Pelgrom scaling of a nanosheet stack without a short correlation length

For n fins or sheets of gated perimeter P and gate length L, Pelgrom's law gives the threshold mismatch of a pair as A_VT/√(nPL). I want to find where the short correlation length enters this law, and what changes when that length is a finite fraction of L.

Premises

I unroll the gated surface of a sheet, with x along the channel and y around it. The gate wraps the sheet, so y has period P. The local threshold shift v(x,y) is a stationary random field of zero mean. Its covariance between points separated by (x,y) is C(x,y), which does not depend on L. Different sheets are statistically identical and independent, and so are the two devices of a pair. A device averages linearly over its gated surfaces:

δV_T = (1/(nPL)) Σ_sheets ∫[0,L] dx ∫[0,P] dy v(x,y).

I keep these premises throughout. I write σ for the standard deviation of one device and σ_Δ for that of the difference within a pair. Independent variances add, so σ = σ_Δ/√2. The coefficient A_VT refers to the pair.

Where the assumption enters

Squaring δV_T and averaging leaves n equal terms, each an integral of C over two points on the same sheet. Because y is periodic, the two y integrals give P g(x), where

g(x) = ∫[0,P] C(x,y) dy

is even in x. Along the channel, two points a distance |x| apart fit under the gate over a length L − |x|. Hence

σ² = (1/(nPL)) ∫[−L,L] (1 − |x|/L) g(x) dx.   (1)

The assumption enters here. If g is concentrated at |x| ≪ L, I can replace the triangular weight by 1 and extend the integral to the whole line. With S = ∫[−∞,∞] g dx this gives

σ₀² = S/(nPL),   σ_Δ0 = A_VT/√(nPL),   A_VT = √(2S).

The first correction

Now I keep the triangle, and take g ≥ 0 with a finite second moment. Writing the integral in (1) as one over the whole line minus the two tails gives

σ² = σ₀² F,   F = 1 − ℓ/L + R,   (2)

ℓ = (2/S) ∫[0,∞] x g dx,   R = (2/S) ∫[L,∞] (x/L − 1) g dx.

The length ℓ is the mean of |x| with weight g/S. Since (x/(2L) − 1)² ≥ 0, I have x/L − 1 ≤ x²/(4L²). Therefore 0 ≤ R ≤ ⟨x²⟩/(4L²), with the same weight in the mean, and R is of second order or smaller in 1/L. Taking the square root,

σ_Δ = (A_VT/√(nPL)) [1 − ℓ/(2L) + O(1/L²)].   (3)

The correction is negative. A point near the source or drain end has some of its correlated neighbours outside the gate, and the uncorrected law counts them as if they were inside. The perimeter has no ends, so it supplies no such term.

A covariance I can integrate

I assume a Gaussian of amplitude s and correlation length λ, wrapped around the sheet:

C(x,y) = s² Σ_m exp(−[x² + (y + mP)²]/λ²),

with m running over all integers. Its Fourier transform is that of the planar Gaussian, sampled at the wave numbers of the ring. This is positive, so C is an admissible covariance. Integration over one period joins the terms into one integral over the whole line:

g(x) = √π s² λ exp(−x²/λ²).

It follows that S = πs²λ², A_VT = √(2π) sλ and ℓ = λ/√π. With u = L/λ, equation (1) gives

F(u) = erf(u) − (1 − exp(−u²))/(√π u).   (4)

Size for three sheets

I take three stacked silicon nanosheets of width W = 30 nm and rectangular section. I assume a thickness H = 5 nm, a gate length L = 15 nm, and s = 80 mV and λ = 5 nm on all faces. The numbers below belong to this model.

The perimeter is P = 2(W + H) = 70 nm, the gated area is nPL = 3150 nm², and A_VT = 1.00 mV·µm. The uncorrected law gives 17.9 mV for the pair and 12.6 mV for one device.

Here ℓ = 2.82 nm and ℓ/L = 0.188, so the first correction in (3) lowers both spreads by 9.4%. The full expression (4) gives F = 0.812, a reduction of 9.9%, to σ_Δ = 16.1 mV and σ = 11.4 mV. The remainder R is just 1.1 × 10⁻⁶, so nearly all of the gap between the two percentages comes from expanding the square root.

To see how far the expansion (3) holds, I plot it and the full result √F from (4) as the ratio σ_Δ/σ_Δ0 against the gate length, at fixed λ = 5 nm. Both approach the uncorrected law for long gates, and they stay close to each other down to L ≈ λ, where the full result lowers the spread by 30%. For gates much shorter than λ the expansion fails and overstates the reduction.

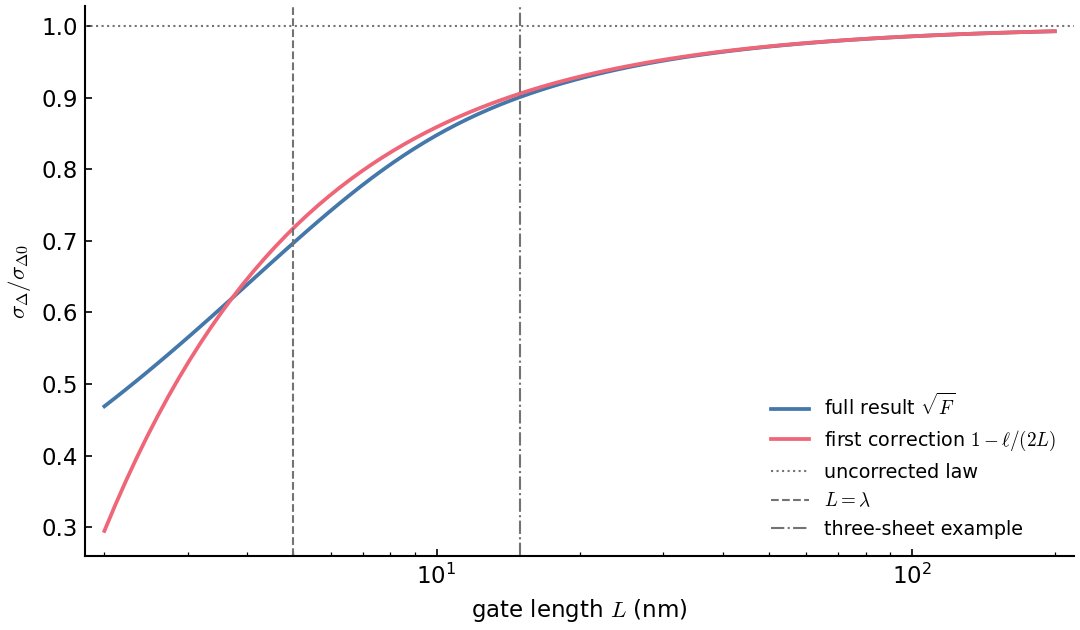

What survives of the scaling

F in (4) contains neither n nor P. The factor 1/√(nP) therefore survives, but the gated area alone no longer fixes the mismatch. A single sheet with three times the gate length has the same area as my stack, yet its pair mismatch is larger, 17.3 mV against 16.1 mV. Cutting the long channel into three independent pieces removes the positive covariance across the two cuts.

For a fin I treat the gated perimeter as an open strip and use the unwrapped Gaussian. The y integral then has a triangular weight too, and F becomes F(L/λ) F(P/λ). At the same n, P and L, the two extra edges lower the spread by a further 2.0%.